# Born suppression of bifluoride formation in an alcohol film

## Problem

Two liquid films on an oxide surface are in equilibrium with the same hydrogen fluoride vapour. One is a model water film and the other a model ethanol film. In each, HF ionises by

$$2\,\mathrm{HF} \rightleftharpoons \mathrm{H^+} + \mathrm{HF_2^-}.$$

Here H⁺ stands for the solvated proton. The films contain no added acid, base or salt.

**Conditions**

- Temperature: $T$ = 298.15 K.
- HF activity in both films: $a$ = 0.02, referred to one common gas standard state.
- Standard concentration for the ions: $c^\circ$ = 1000 mol/m³.

**Assumed model parameters**

| Parameter | Symbol | Value |
|---|---|---|
| relative permittivity, water film | $\varepsilon_w$ | 80 |
| relative permittivity, ethanol film | $\varepsilon_a$ | 25 |
| Born radius of the solvated proton | $r_+$ | 0.30 nm |
| Born radius of HF₂⁻ | $r_-$ | 0.20 nm |
| Born radius of F⁻ | $r_F$ | 0.15 nm |
| equilibrium constant in the water film | $K_w$ | 0.25 |
| ratio [F⁻]/[HF₂⁻] in the water film, for part 4 | $f_w$ | 0.05 |

The numerical results belong to this model.

**Premises**

- Each ion is a rigid sphere with its charge on the surface, in a linear dielectric continuum that fills the space around it.
- The radii are the same in both films, and so is the non-electrostatic part of each ion's standard chemical potential.
- The ions are free and have activity coefficients of one.
- The interior of each film is electrically neutral.

**Find**

1. the Gibbs energy of moving the ion pair from the water film to the ethanol film;
2. the factor by which [HF₂⁻] changes, and its value in each film, when HF₂⁻ is taken as the sole anion;
3. the permittivity at which [HF₂⁻] falls to 0.1 of its value in the water film;
4. the change in the answer to part 2 when F⁻ is included.

## Solution

### Step 1. Charge one ion

> **Predict first.** An ion is moved into a medium of lower permittivity. Does its electrostatic Gibbs energy rise or fall?

Build up the charge on a sphere of radius $r$ in small portions. When the sphere carries charge $q$, its surface potential relative to a distant point is

$$\phi(q)=\frac{q}{4\pi\varepsilon_0\varepsilon r}.$$

Adding $dq$ takes the work $\phi\,dq$. For an ion of charge $+e$ or $-e$, the total is

$$w=\int_0^{\pm e}\frac{q\,dq}{4\pi\varepsilon_0\varepsilon r}=\frac{e^2}{8\pi\varepsilon_0\varepsilon r}.$$

At constant temperature and pressure, this reversible electrical work is the electrostatic part of the ion's Gibbs energy. It varies as $1/\varepsilon$, so it **rises** when the permittivity falls. The sign of the charge drops out because the charge is squared.

### Step 2. Transfer the pair

Subtract the charging work in the water film from that in the ethanol film, and add the two ions:

$$\Delta G=\frac{e^2}{8\pi\varepsilon_0}\left(\frac1{r_+}+\frac1{r_-}\right)\left(\frac1{\varepsilon_a}-\frac1{\varepsilon_w}\right).$$

A uniform electrical potential difference between the films would add equal and opposite energies for the two ions, so it leaves this sum unchanged.

> **Predict first.** Which ion contributes more to $\Delta G$: the one with the larger radius or the one with the smaller?

Now insert the data.

- The prefactor $e^2/(8\pi\varepsilon_0)$ is 0.7200 eV nm.
- The permittivity bracket is 0.02750, a pure number.
- The radius bracket is 8.333 nm⁻¹.

The nanometres cancel and an energy remains:

| Contribution | Energy per ion or pair |
|---|---|
| solvated proton | 66.0 meV |
| HF₂⁻ | 99.0 meV |
| pair, $\Delta G$ | 165 meV |

The smaller ion, HF₂⁻ in this model, contributes more because each term varies as $1/r$. The thermal energy $kT$ is 25.7 meV, so $\Delta G/kT$ = 6.42.

**Answer to part 1:** $\Delta G$ = 165 meV per ion pair.

### Step 3. Turn the energy into an equilibrium constant

Write the chemical potentials per particle as

$$\mu_\pm=\mu_\pm^\circ+kT\ln\frac{c_\pm}{c^\circ},\qquad \mu_{\mathrm{HF}}=\mu_{\mathrm{HF}}^\circ+kT\ln a.$$

Equilibrium requires $2\mu_{\mathrm{HF}}=\mu_++\mu_-$. Rearranged, this is

$$K=\frac{(c_+/c^\circ)(c_-/c^\circ)}{a^2}=\exp\left[-\frac{\mu_+^\circ+\mu_-^\circ-2\mu_{\mathrm{HF}}^\circ}{kT}\right].$$

> **Predict first.** HF itself may be solvated differently in the two films. Does that difference enter the ratio of the two constants?

It does not enter here. The HF activity is referred to the same gas state in both films, so $\mu_{\mathrm{HF}}^\circ$ is the same number in both. By the premises, the ionic standard potentials differ between the films by the Born terms. Hence

$$\frac{K_a}{K_w}=\exp\left(-\frac{\Delta G}{kT}\right).$$

The value is 0.00163.

### Step 4. Use charge balance

> **Predict first.** Does [HF₂⁻] change by the full factor $K_a/K_w$? Consider what else each ionisation event produces.

Each event produces one H⁺ together with one HF₂⁻. With HF₂⁻ as the sole anion, neutrality gives $c_+=c_-$. The equilibrium condition becomes

$$\left(\frac{c_-}{c^\circ}\right)^2=K a^2,\qquad c_-=c^\circ a\sqrt K.$$

The concentration follows the **square root** of $K$. At fixed $a$, its ratio between the films is therefore

$$S=\frac{c_{-,a}}{c_{-,w}}=\exp\left[-\frac{e^2}{16\pi\varepsilon_0kT}\left(\frac1{r_+}+\frac1{r_-}\right)\left(\frac1{\varepsilon_a}-\frac1{\varepsilon_w}\right)\right].$$

The 8 in the charging work has become 16 because the square root halves the exponent.

The exponent is $-\Delta G/(2kT)$ = −3.21, which gives $S$ = 0.0403.

For the water film, $c_{-,w}=c^\circ a\sqrt{K_w}$ is

1000 mol/m³ × 0.02 × 0.500 = 10 mol/m³.

Multiplication by $S$ gives 0.403 mol/m³ for the ethanol film.

**Answer to part 2:** [HF₂⁻] is multiplied by 0.0403. It falls from 10 to 0.403 mol/m³.

Compare this with a film in which another acid holds [H⁺] at the same value in both solvents. There $c_-$ is proportional to $K$ itself, and the factor would be $S^2$ = 0.00163. In the pure acid film, the fall in [H⁺] offsets part of the fall in $K$.

If the oxide etch rate is modelled as $k_e[\mathrm{HF_2^-}]$ with the same $k_e$ in both films, the rate is multiplied by $S$ as well.

### Step 5. Find the permittivity for a chosen suppression

> **Predict first.** Part 3 asks for a concentration ratio of 0.1. Should the required permittivity lie above or below that of the ethanol film?

The ethanol film has a ratio of 0.0403, which is a stronger suppression than the one requested. The required permittivity must therefore lie above $\varepsilon_a$.

Collect the fixed quantities in

$$B=\frac{e^2}{16\pi\varepsilon_0kT}\left(\frac1{r_+}+\frac1{r_-}\right).$$

This is a pure number, equal to 116.8. Let $S^*$ be the requested ratio and $\varepsilon^*$ the permittivity that produces it. Taking the logarithm of the formula for $S$ gives

$$\ln\frac1{S^*}=B\left(\frac1{\varepsilon^*}-\frac1{\varepsilon_w}\right),\qquad
\varepsilon^*=\left[\frac1{\varepsilon_w}+\frac{\ln(1/S^*)}{B}\right]^{-1}.$$

**Answer to part 3:** $\varepsilon^*$ = 31.0. This holds for a film that meets the same premises as the other two, with the same temperature and HF activity and with HF₂⁻ as the sole anion.

Step 5 is shown here as a plot of $S$ on a logarithmic scale against the film's permittivity, with $T$ = 298.15 K, $r_+$ = 0.30 nm, $r_-$ = 0.20 nm and $\varepsilon_w$ = 80 held fixed, and with equal HF activity in both films. The curve steepens towards low permittivity. It meets the requested ratio at $\varepsilon^*$ and has fallen below it at the permittivity of the ethanol film.

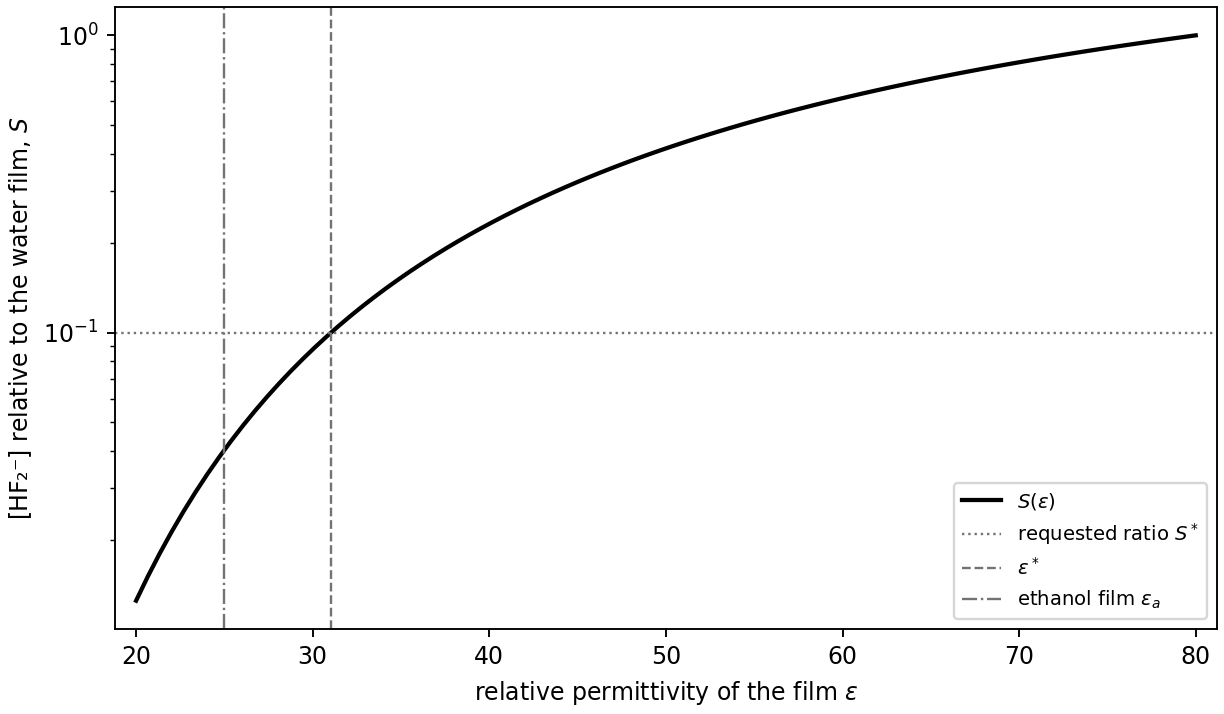

### Step 6. Include fluoride

Part 2 took HF₂⁻ as the sole anion. Now let F⁻ be present too, and define $f=[\mathrm{F^-}]/[\mathrm{HF_2^-}]$.

> **Predict first.** F⁻ has the smaller radius in this model. Does its share relative to HF₂⁻ grow or shrink in the ethanol film?

The two anions are linked by

$$\mathrm{F^-}+\mathrm{HF}\rightleftharpoons\mathrm{HF_2^-}.$$

At equilibrium, $\mu_F+\mu_{\mathrm{HF}}=\mu_-$. With $\mu_{\mathrm{HF}}$ equal in both films, the change in $f$ comes from the difference between the Born energies of the two anions:

$$\frac{f_a}{f_w}=\exp\left[-\frac{e^2}{8\pi\varepsilon_0kT}\left(\frac1{r_F}-\frac1{r_-}\right)\left(\frac1{\varepsilon_a}-\frac1{\varepsilon_w}\right)\right].$$

Both brackets are positive, so the fluoride share **shrinks**. It goes from $f_w$ = 0.05 to $f_a$ = 0.0138. In this model, an anion population dominated by HF₂⁻ in the water film stays so in the ethanol film.

Neutrality now reads $c_+=(1+f)c_-$. Put this into the equilibrium condition for HF₂⁻:

$$(1+f)\left(\frac{c_-}{c^\circ}\right)^2=Ka^2,\qquad
c_-=c^\circ a\sqrt{\frac{K}{1+f}}.$$

The corrected ratio is

$$S_f=S\sqrt{\frac{1+f_w}{1+f_a}}.$$

Since $f_a<f_w$, the square root exceeds one, and the suppression is slightly weaker than in part 2.

**Answer to part 4:** $S_f$ = 0.0410, compared with $S$ = 0.0403. Including fluoride raises the ratio by 1.8 %.

## Check your understanding

**Suppose both Born radii, $r_+$ and $r_-$, were doubled. What would happen to $S$ in part 2?**

The radius bracket would halve, and so would the exponent. The new ratio would be $\sqrt S$ = 0.201.

**Suppose the HF activity were doubled in both films, with HF₂⁻ still the sole anion. What would happen to $S$?**

Each concentration is proportional to $a$, so both would double. Their ratio $S$ would stay the same.